# How a thick-target backscattering spectrum responds to changed conditions

## The question

A beam of 2 MeV He ions strikes a thick silicon wafer along its normal, and a detector counts the ions scattered through 170°. Let $Y(E_1)$ be the number of counts per unit detected energy $E_1$. The spectrum starts at a surface edge and rises towards low $E_1$. We follow three quantities:

- the edge height $H$;
- the yield $Y$ at the fixed detected energy $E_1$ = 500 keV;
- the rise $R=Y/H$.

Predict the sign and size of the change in each when one of these changes is made:

1. The beam energy is raised.
2. The stopping becomes stronger on both the incoming and the outgoing path.
3. The wafer is tilted.
4. The stopping becomes stronger on the outgoing path alone.
5. The detector is moved to a smaller scattering angle.
6. Germanium replaces silicon.

## Premises

The target is flat and uniform, with $N$ randomly placed atoms per unit volume, all of one mass $M_2$ and atomic number $Z_2$. It is thicker than the greatest depth from which a scattered ion can return. An ion of mass $M_1<M_2$ and atomic number $Z_1$ enters with energy $E_0$, travels straight, scatters elastically once through the laboratory angle $\theta$ and leaves straight.

The incoming and outgoing paths make angles $\theta_1$ and $\theta_2$ with the surface normal. Along both, the ion loses energy at the constant rate $N\varepsilon$, where $\varepsilon$ is the stopping cross-section. The model has no energy straggling and no attenuation of the beam. The detector records every ion that reaches it at its true energy, and its solid angle $\Omega$ is treated as a single direction.

With $\mu=M_1/M_2$ and $w=\sqrt{1-\mu^2\sin^2\theta}$, conservation of energy and momentum leaves the ion a fraction $K$ of its energy, the kinematic factor:

$$K=\left(\frac{w+\mu\cos\theta}{1+\mu}\right)^2. \tag{1}$$

The cross-section per unit solid angle at collision energy $E$ is taken to be Rutherford's. In the laboratory frame it is

$$\sigma(E)=\frac{C}{E^2},\qquad C=\left(\frac{Z_1Z_2k_ee^2}{2}\right)^2\frac{(w+\cos\theta)^2}{w\sin^4\theta}, \tag{2}$$

where $e$ is the elementary charge and $k_e$ the Coulomb constant.

## The spectrum in closed form

An ion that scatters at depth $x$, measured along the normal, has the collision energy and detected energy

$$E=E_0-\frac{N\varepsilon x}{\cos\theta_1},\qquad E_1=KE-\frac{N\varepsilon x}{\cos\theta_2}. \tag{3}$$

Define $b=\cos\theta_1/\cos\theta_2$. The outgoing loss is then $b$ times the incoming loss, so $E_1=KE-b(E_0-E)$. Solving for $E$ and $x$ gives

$$E=\frac{E_1+bE_0}{K+b},\qquad x=\frac{(KE_0-E_1)\cos\theta_1}{N\varepsilon\,(K+b)}. \tag{4}$$

The surface, $x=0$, appears at the edge energy $E_1=KE_0$.

A slice of thickness $dx$ presents $N\,dx/\cos\theta_1$ atoms per unit area to the beam. By Eq. (4), a detector channel of width $dE_1$ therefore looks at $dE_1/[\varepsilon(K+b)]$ atoms per unit area. Multiplying by $n\Omega\,\sigma(E)$, with $n$ the number of incident ions, gives the counts in that channel. Hence

$$Y(E_1)=\frac{n\Omega\,\sigma(E)}{\varepsilon(K+b)}=\frac{n\Omega C}{\varepsilon}\,\frac{K+b}{(E_1+bE_0)^2},\qquad H=Y(KE_0)=\frac{n\Omega C}{\varepsilon(K+b)E_0^2}. \tag{5}$$

The ratio of the two is the rise, valid for $0<E_1\le KE_0$:

$$R=\frac{Y(E_1)}{Y(KE_0)}=\left[\frac{(K+b)E_0}{E_1+bE_0}\right]^2=\left(\frac{E_0}{E}\right)^2. \tag{6}$$

Every channel looks at the same number of atoms. The spectrum rises because the lower channels record collisions at lower energy, where the cross-section is larger. Each prediction thus comes down to two questions: how many atoms does a channel see, and with what cross-section?

## The baseline

Take $Z_1$ = 2, $M_1$ = 4.003 amu, $Z_2$ = 14 and $M_2$ = 28.09 amu, with $n$ = 6.0 × 10¹³ ions and $\Omega$ = 0.002 sr. The model target has an assumed stopping cross-section $\varepsilon$ = 6.0 × 10⁻¹⁴ eV cm² and an assumed density $N$ = 5.0 × 10²² cm⁻³. Absolute yields and depths rest on these values and are the model's. The rise contains neither.

At normal incidence $\theta_1=0$ and $\theta_2=\delta$, where $\delta=\pi-\theta$ is the angle between the detector and the reversed beam, here 10°. This gives $b$ = 1.015, $K$ = 0.5658 and $\sigma(E_0)$ = 2.48 × 10⁻²⁵ cm²/sr.

| $E_1$ (keV) | $E$ (keV) | $x$ (nm) | $R$ | $Y$ (counts/keV) |
|---|---|---|---|---|
| 1132 (edge) | 2000 | 0 | 1 | 313 |
| 800 | 1790 | 699 | 1.25 | 391 |
| 500 | 1601 | 1331 | 1.56 | 489 |
| 200 | 1411 | 1964 | 2.01 | 630 |
| limit 0 | 1284 | 2385 | 2.42 | 760 |

As $E_1\to0$ the rise tends to the finite value $(1+K/b)^2$. The deepest detected ion still collides at the energy $bE_0/(K+b)$, since it needs energy for the way out.

## Sensitivities

Write $r=\sqrt R=E_0/E$, which exceeds 1 below the edge and is 1.250 in the chosen channel. Logarithmic differentiation of Eqs. (5) and (6) at fixed $E_1$, $n$ and $\Omega$ gives

$$d\ln H=d\ln C-d\ln\varepsilon-2\,d\ln E_0-\frac{dK+db}{K+b}, \tag{7}$$

$$d\ln R=\frac{2E_1}{E_1+bE_0}\,d\ln E_0+\frac{2\,[dK-(r-1)\,db]}{K+b}, \tag{8}$$

$$d\ln Y=d\ln C-d\ln\varepsilon-\frac{2bE_0}{E_1+bE_0}\,d\ln E_0+\frac{dK-(2r-1)\,db}{K+b}. \tag{9}$$

Below, an *estimate* means inserting the finite increments into Eq. (9), with the baseline coefficients, and exponentiating the result. A *calculation* means evaluating Eqs. (5) and (6) under the new conditions.

## Change 1: raise the beam energy to 2.2 MeV

**Reasoning.** Neither $K$ nor $b$ depends on $E_0$, so a channel sees as many atoms as before. The edge height follows the cross-section and falls as $E_0^{-2}$. The collision energy in Eq. (4) also increases, but by a smaller fraction than $E_0$, because the term $E_1$ is fixed. So $Y$ falls less than $H$, and $R$ grows.

The coefficient of $d\ln E_0$ in Eq. (9) is −1.60. The estimate is a fall in $Y$ of 14.2%.

**Calculation.** The edge moves to 1245 keV. $H$ falls by 17.4%, $Y$ falls by 14.3% and $R$ grows by 3.7%.

The growth of $R$ comes from holding the channel fixed while the edge moves. In terms of $u=E_1/(KE_0)$, Eq. (6) reads $R=[(K+b)/(uK+b)]^2$. Spectra taken at different beam energies therefore coincide once both axes are scaled to the edge.

## Change 2: increase the stopping on both paths

Let $\varepsilon$ grow by an assumed 10%.

**Reasoning.** The ion now loses one channel width of energy across fewer atoms, so every channel loses counts in proportion to $1/\varepsilon$. The collision energy in Eq. (4) does not contain $\varepsilon$. Each channel keeps its cross-section, and the shape stays the same.

**Calculation.** $H$, $Y$ and the depth $x$ all fall by 9.1%, while $R$ remains 1.56. Estimate and calculation coincide, because $Y$ is a pure power of $\varepsilon$.

A change of density at fixed $\varepsilon$ acts differently. $N$ is absent from Eq. (5), so the spectrum is unchanged and the depth scale varies as $1/N$.

## Change 3: tilt the wafer by 45°

**Reasoning.** With beam and detector fixed, $K$ and $C$ stay the same, and the tilt enters the spectrum through $b$. A larger $b$ has two effects. It reduces the number of atoms per channel, which is proportional to $1/(K+b)$. It also moves more of the energy loss to the way out, so that a given channel records a collision at higher energy:

$$\frac{\partial E}{\partial b}=\frac{E_0-E}{K+b}>0\quad\text{below the edge.}$$

The first effect lowers the whole spectrum and the second flattens it. Thus $H$, $R$ and $Y$ all fall when $b$ grows, and all grow when $b$ falls.

Let the normal turn by $\varphi$ within the plane of beam and detector, with $\varphi>0$ away from the detector. Then $\theta_1=|\varphi|$ and $\theta_2=|\varphi+\delta|$, both less than a right angle, and

$$b=\frac{\cos\varphi}{\cos(\varphi+\delta)}=\frac{1}{\cos\delta-\sin\delta\,\tan\varphi}. \tag{10}$$

Turning away from the detector raises $b$ to 1.233, and turning towards it lowers $b$ to 0.8632. The coefficient of $db$ in Eq. (9) is −0.948. The estimates for $Y$ are a fall of 18.6% and a gain of 15.5%, respectively.

**Calculation.** Turning away lowers $H$ by 12.1%, $R$ by 5.8% and $Y$ by 17.2%. Turning towards the detector raises them by 10.7%, 5.5% and 16.8%.

The normal can also turn sideways by an angle $\psi$, at right angles to the plane of beam and detector. Then $\cos\theta_1=\cos\psi$ and $\cos\theta_2=\cos\psi\cos\delta$. Both paths lengthen by the same factor, $b$ keeps its baseline value, and the spectrum does not change. The depth belonging to the chosen channel shrinks by the factor $\cos\psi$, from 1331 nm to 941 nm.

## Change 4: increase the stopping on the outgoing path

Keep $\varepsilon$ on the way in and use the constant value $\lambda\varepsilon$ on the way out, with an assumed $\lambda$ = 1.2.

**Reasoning.** The outgoing loss in Eq. (3) is multiplied by $\lambda$. Equations (4) to (9) then hold with

$$b=\lambda\,\frac{\cos\theta_1}{\cos\theta_2}.$$

Since $b$ grows, the spectrum becomes lower and flatter. The estimate is a fall in $Y$ of 17.5%.

**Calculation.** With $b$ = 1.219, $H$ falls by 11.4%, $R$ by 5.4% and $Y$ by 16.2%.

Setting Eq. (10) equal to $\lambda/\cos\delta$ gives $\tan\varphi=(1-1/\lambda)/\tan\delta$. A tilt of 43.4° with equal stopping on both paths thus produces the same spectrum as this change.

## Change 5: move the detector to 150°

**Reasoning.** The beam stays at normal incidence. A smaller deflection has a larger cross-section and transfers less energy, so $C$ and $K$ grow. The exit path becomes more oblique, so $b$ grows too. These effects compete in Eq. (9), and their sizes decide the sign.

$C$ grows by 13.7%, $K$ becomes 0.5853 and $b$ becomes 1.155. Their contributions to the change in $\ln Y$ are 0.128, 0.012 and -0.132, respectively. They nearly cancel, leaving an estimated gain of 0.8%. In Eq. (8), $(r-1)\,\Delta b$ = 0.035 outweighs $\Delta K$ = 0.020, so the spectrum should flatten.

**Calculation.** $H$ grows by 3.3%, $R$ falls by 1.7% and $Y$ grows by 1.5%.

The new spectrum starts higher and rises less, and it crosses the old one. Marking the new values with primes and equating the two yields from Eq. (5) gives the crossing energy

$$E_\times=E_0\,\frac{qb'-b}{1-q},\qquad q=\sqrt{\frac{C\,(K+b)}{C'\,(K'+b')}}.$$

Here $E_\times$ = 322 keV. Moving the detector adds counts above this energy and removes counts below it.

## Change 6: replace silicon by germanium

Take $Z_2$ = 32 and $M_2$ = 72.63 amu. The model target keeps the assumed $\varepsilon$ and $N$, which isolates the effect of the collision.

**Reasoning.** The factor $Z_2^2$ in Eq. (2) grows by a factor of 5.22, and with the change of mass $C$ grows by a factor of 5.41. The heavier nucleus takes less recoil energy, so $K$ grows to 0.8033. This reduces the number of atoms per channel, but by much less than the cross-section gains, so $H$ grows. By Eq. (4), a larger $K$ also lowers the collision energy belonging to a fixed $E_1$, so $R$ grows. The estimate for $Y$ is a factor of 6.28.

**Calculation.** The edge moves to 1607 keV. $H$ grows by a factor of 4.70, $R$ goes from 1.56 to 2.07, and $Y$ grows by a factor of 6.22.

## The responses side by side

Each entry is the new value divided by the baseline value, with $R$ and $Y$ taken at 500 keV.

| Change | $H$ | $R$ | $Y$, estimated | $Y$, calculated |
|---|---|---|---|---|
| 1. Higher beam energy | 0.826 | 1.037 | 0.858 | 0.857 |
| 2. More stopping, both paths | 0.909 | 1 | 0.909 | 0.909 |
| 3. Tilt away from detector | 0.879 | 0.942 | 0.814 | 0.828 |
| 3. Tilt towards detector | 1.107 | 1.055 | 1.155 | 1.168 |
| 3. Tilt sideways | 1 | 1 | 1 | 1 |
| 4. More stopping, outgoing path | 0.886 | 0.946 | 0.825 | 0.838 |
| 5. Smaller scattering angle | 1.033 | 0.983 | 1.008 | 1.015 |
| 6. Germanium | 4.70 | 1.32 | 6.28 | 6.22 |

The responses can also be read backwards. When the beam energy, the scattering angle and the two nuclei are known, the rise at any $E_1$ below the edge fixes $b$ through Eq. (6):

$$b=\frac{KE_0-rE_1}{(r-1)\,E_0}.$$

The edge height then fixes $n\Omega/\varepsilon$ through Eq. (5), and these two numbers determine the whole spectrum. A change of shape points to the tilt or to the ratio of outgoing to incoming stopping. A change of height at constant shape points to the ion count, the solid angle or the overall stopping cross-section.

How do changes 1 to 3 differ when the whole spectrum is in view? The plot shows Eq. (5) for silicon at $\theta$ = 170°, for the baseline and with one change at a time: the beam energy raised from 2 to 2.2 MeV, $\varepsilon$ increased by 10%, or the wafer tilted by 45°. Only the higher beam energy moves the edge; the stronger stopping lowers every channel by the same factor, while the tilt makes the spectrum lower and flatter when it is away from the detector and higher and steeper when it is towards it.

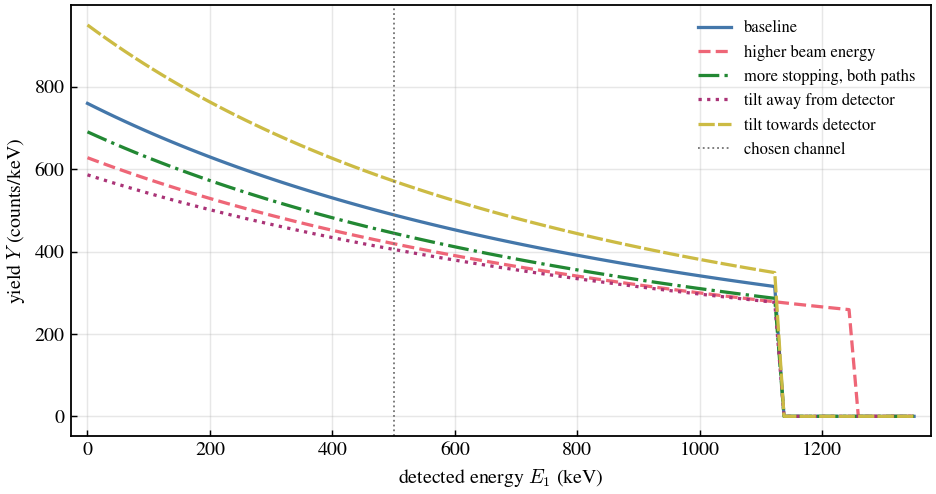

